\section*{Which texture wins in a cooled copper film?}

\textbf{Lecturer:} Texture $(hkl)$ means that the $(hkl)$ planes lie parallel to the film surface. Tensile strain is positive, and shear strains are tensor components. We compare a (111) grain with a (100) grain, both of the film thickness $h$ and both much wider than $h$, so that effects at their edges are left out. The wafer is thick and sets the in-plane size of the film.

\textbf{Student:} Why should the two grains have the same strain? They are turned differently.

\subsection*{Problem 1: the strain from cooling}

A film is free of stress at the anneal temperature $T_a$ and stays bonded to the wafer down to $T$. Find its in-plane elastic strain $e$ for each texture. The linear expansion coefficients $\alpha_f$ (film) and $\alpha_s$ (wafer) are constant, and no plastic flow occurs.

\textbf{Solution.}

\textbf{Lecturer:} Thermal expansion is a second-rank tensor. In a cubic crystal such a tensor is a multiple of the unit matrix, so $\alpha_f$ is the same along every direction. With $\Delta=T_a-T$, a length $L$ at $T_a$ would shrink to $L(1-\alpha_f\Delta)$ in a free film, but the wafer holds it at $L(1-\alpha_s\Delta)$. Hence
\begin{equation}
e=\frac{1-\alpha_s\Delta}{1-\alpha_f\Delta}-1
=\frac{(\alpha_f-\alpha_s)\Delta}{1-\alpha_f\Delta}
\simeq(\alpha_f-\alpha_s)(T_a-T),
\end{equation}
to first order in the expansions. No orientation enters, so both textures carry the same $e$ along every in-plane direction.

\textbf{Student:} Equal strain, then. But a soft grain gives way more easily. Shouldn't it store more energy?

\textbf{Lecturer:} Let $\sigma=Me$ define the biaxial modulus $M$. Each of the two in-plane directions contributes $\tfrac12\sigma e$, so the energy density is
\begin{equation}
W=2\cdot\tfrac12\sigma e=Me^2=\frac{\sigma^2}{M}.
\end{equation}
At equal stress the softer grain would store more. Here the wafer prescribes the strain, and at equal strain the softer grain stores less. So we need $M$ for both textures.

\subsection*{Problem 2: the (100) modulus}

Find $M_{100}$ for a cubic crystal whose top surface is free of traction.

\textbf{Solution.}

\textbf{Lecturer:} Along the cube axes the elastic energy density is
\begin{equation}
\begin{aligned}
W={}&\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)
+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})\\
&+2C_{44}(\varepsilon_{12}^2+\varepsilon_{23}^2+\varepsilon_{31}^2).
\end{aligned}
\end{equation}
We take a stable crystal, for which $C_{44}>0$, $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. A surface without traction lets the strains that involve the film normal adjust until $W$ is least.

\textbf{Student:} That includes shear out of the plane. You can't just drop it.

\textbf{Lecturer:} Symmetry removes it. A half turn about the [100] normal leaves the crystal and the equal biaxial strain unchanged but reverses the out-of-plane shear. Therefore $W$ has no term linear in that shear, and its quadratic term is positive, so the minimum lies at zero shear. What remains is the normal strain $z$. With strains $e$, $e$ and $z$ along the cube axes,
\begin{equation}
W=(C_{11}+C_{12})e^2+2C_{12}ez+\tfrac12C_{11}z^2 .
\end{equation}
Setting $\partial W/\partial z=0$ gives $z=-2C_{12}e/C_{11}$. Inserting this gives $W=M_{100}e^2$ with
\begin{equation}
M_{100}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\end{equation}

\subsection*{Problem 3: the (111) modulus}

Repeat the calculation for a film normal along [111].

\textbf{Solution.}

\textbf{Student:} Your half turn fails here. The [111] axis is threefold.

\textbf{Lecturer:} A third of a turn does the job. The out-of-plane shear is a vector in the film plane. A term of $W$ linear in it would need a fixed in-plane vector as its coefficient, and that vector would have to survive the rotation by a third of a turn. The zero vector alone does so. The shear vanishes again.

Let $\mathbf n=(1,1,1)/\sqrt3$. The strain tensor is $e(\mathsf I-\mathbf n\mathbf n^{T})+z\,\mathbf n\mathbf n^{T}$, where $\mathsf I$ is the unit matrix. Every entry of $\mathbf n\mathbf n^{T}$ is $1/3$, so along the cube axes
\begin{equation}
\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{33}=\frac{2e+z}{3},\qquad
\varepsilon_{12}=\varepsilon_{23}=\varepsilon_{31}=\frac{z-e}{3}.
\end{equation}
With the abbreviation $B=C_{11}+2C_{12}$, which is three times the bulk modulus,
\begin{equation}
W=\frac{B}{6}(2e+z)^2+\frac{2C_{44}}{3}(z-e)^2 .
\end{equation}
The condition $\partial W/\partial z=0$ reads $B(2e+z)+4C_{44}(z-e)=0$, so
\begin{equation}
z=-\frac{2(B-2C_{44})}{B+4C_{44}}\,e,\qquad
2e+z=\frac{12C_{44}}{B+4C_{44}}\,e,\qquad
z-e=-\frac{3B}{B+4C_{44}}\,e .
\end{equation}
Inserting the last two expressions gives
\begin{equation}
W=\frac{24BC_{44}^2+6B^2C_{44}}{(B+4C_{44})^2}\,e^2=M_{111}e^2,
\qquad M_{111}=\frac{6C_{44}B}{B+4C_{44}} .
\end{equation}

\subsection*{Problem 4: which grain is softer?}

Find the condition on the elastic constants for $M_{111}>M_{100}$.

\textbf{Solution.}

\textbf{Student:} Two fractions with different denominators. Must I trust a calculator for the sign?

\textbf{Lecturer:} The difference factorises. Over the common denominator,
\begin{equation}
M_{111}-M_{100}
=\frac{B\left[6C_{11}C_{44}-(C_{11}-C_{12})(B+4C_{44})\right]}{C_{11}(B+4C_{44})} .
\end{equation}
The terms with $C_{44}$ in the bracket add up to $2C_{44}(C_{11}+2C_{12})=2C_{44}B$. Hence
\begin{equation}
M_{111}-M_{100}=\frac{B^2\,(2C_{44}-C_{11}+C_{12})}{C_{11}(B+4C_{44})} .
\end{equation}
Every factor except the bracket is positive in a stable crystal. The (100) grain is therefore softer when the anisotropy ratio $A=2C_{44}/(C_{11}-C_{12})$ exceeds 1. For $A=1$ the crystal is elastically isotropic, the difference vanishes, and strain favours neither texture.

\subsection*{Problem 5: the critical thickness}

Let $\gamma_{hkl}$ be the sum of surface and interface energy per film area. It does not depend on strain, and $\Delta\gamma=\gamma_{100}-\gamma_{111}>0$. Grain-boundary energy is the same for both textures. For $A>1$ and $e\neq0$, find the thickness above which (100) has the lower energy.

\textbf{Solution.}

\textbf{Lecturer:} The energy per area is
\begin{equation}
F_{hkl}(h)=\gamma_{hkl}+hM_{hkl}e^2 .
\end{equation}
The first term does not grow with thickness, while the second does. Subtraction gives
\begin{equation}
F_{100}-F_{111}=\Delta\gamma-h\,(M_{111}-M_{100})\,e^2 .
\end{equation}
This is negative, and (100) wins, when
\begin{equation}
h>h_c=\frac{\Delta\gamma}{(M_{111}-M_{100})\,e^2} .
\end{equation}
Below $h_c$ the (111) grain has the lower energy.

\textbf{Student:} And if the film were compressed instead of stretched?

\textbf{Lecturer:} Then $e$ changes sign and $e^2$ does not, so $h_c$ stays the same. Doubling the magnitude of the strain divides $h_c$ by four.

\subsection*{Problem 6: copper on silicon after an anneal}

A Cu film of thickness 500 nm on a thick Si wafer is free of stress at 673 K and cools to 293 K. A thin barrier layer between them follows the wafer. Assume an excess of (100) over (111) of 0.2 J/m$^2$ for the top surface and 0.2 J/m$^2$ for the interface with the barrier. Which texture has the lower energy?

\textbf{Solution.}

\textbf{Lecturer:} The strain energy is evaluated at the final temperature, so we use room-temperature elastic constants of Cu. The compiled values (Blaschke) are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa. They give $A=3.21$ and
\begin{equation}
\begin{gathered}
M_{100}=115\ \text{GPa},\qquad
M_{111}=261\ \text{GPa},\\
M_{111}-M_{100}=147\ \text{GPa}.
\end{gathered}
\end{equation}
The compiled expansion coefficients at 293 K (Kaye and Laby Online, NPL) are 16.5 ppm/K for Cu and 2.6 ppm/K for Si. The model holds them constant over the whole cooling range of 380 K. Then
\begin{equation}
e=(\alpha_f-\alpha_s)(T_a-T)=0.528\,\% .
\end{equation}

\textbf{Student:} You dropped a denominator in Problem 1. Does it matter?

\textbf{Lecturer:} Keeping it would multiply $e$ by $1/(1-\alpha_f\Delta)=1.006$. Now add the two assumed excesses to get $\Delta\gamma=0.400$ J/m$^2$, and
\begin{equation}
h_c=\frac{\Delta\gamma}{(M_{111}-M_{100})e^2}=97.9\ \text{nm}.
\end{equation}
The film is thicker than $h_c$, so (100) has the lower energy in this model. Its saving in strain energy is 2.04 J/m$^2$, which exceeds its surface and interface cost $\Delta\gamma$. Since $h_c$ is proportional to $\Delta\gamma$, this thickness belongs to the model with its assumed excesses.

\subsection*{Problem 7: what if the copper flows?}

\textbf{Student:} I still object. You forbade plastic flow. Suppose the film yields on the way down.

\textbf{Lecturer:} Then let a fraction $f$ of the thermal strain remain elastic, the same in both textures, and let the energy stored in defects be equal too. How large must $f$ be for (100) to keep its advantage in the film of Problem 6?

\textbf{Solution.}

\textbf{Lecturer:} Replace $e$ by $fe$. The critical thickness becomes $h_c/f^2$, and the film must be thicker than this:
\begin{equation}
h>\frac{h_c}{f^2}\quad\Longleftrightarrow\quad
f>f_c=\sqrt{\frac{h_c}{h}}=0.442 .
\end{equation}

\textbf{Student:} So flow can hand the film back to (111).

\textbf{Lecturer:} In this model it does so once the retained elastic strain falls below $f_ce=0.234\,\%$. Above that strain, the energy saved by the softer (100) grain pays for its costlier surfaces.

The plot below shows the critical thickness $h_c/f^2$ against the retained elastic strain $fe$, with the moduli of Cu and $\Delta\gamma=0.400$ J/m$^2$ held fixed. Above the curve (100) has the lower energy, below it (111). The horizontal line for the film of 500 nm meets the curve at $f_ce$, so a loss of elastic strain moves the film to the left along this line and, past the crossing, into the (111) region.

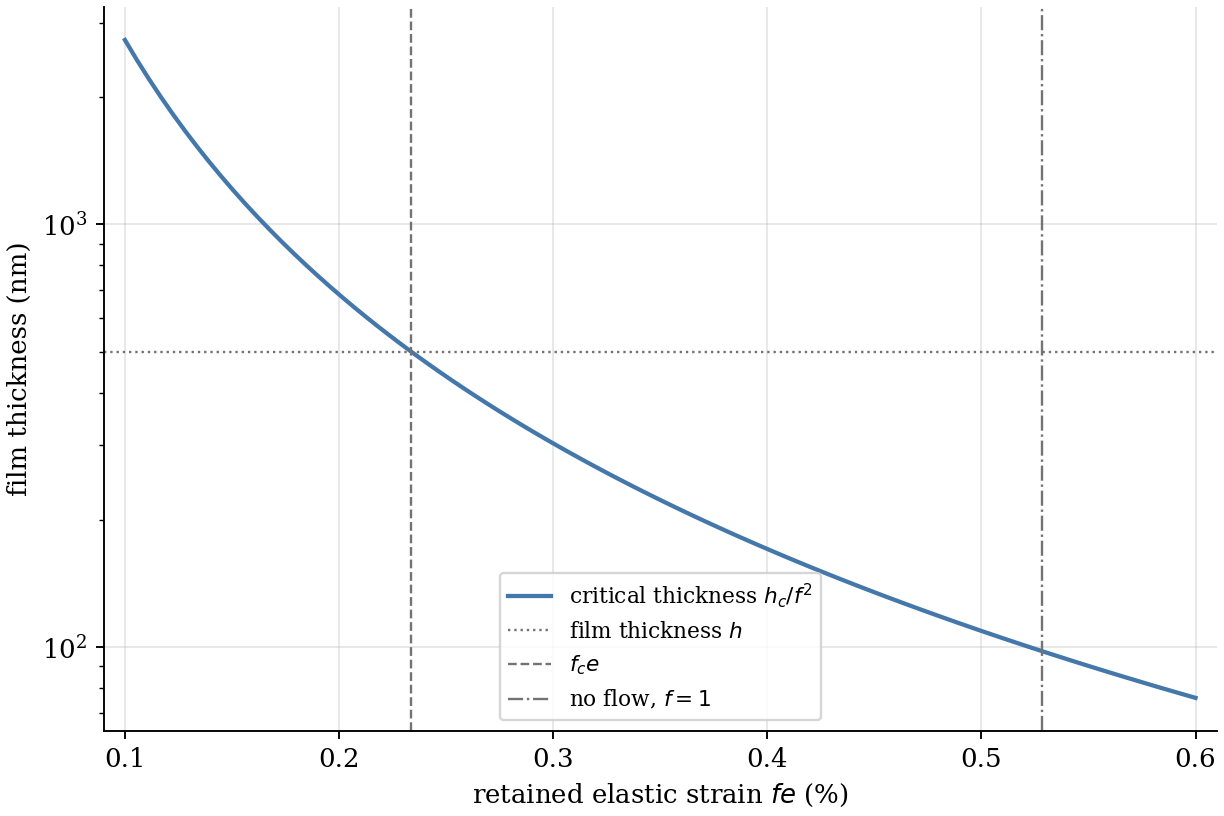

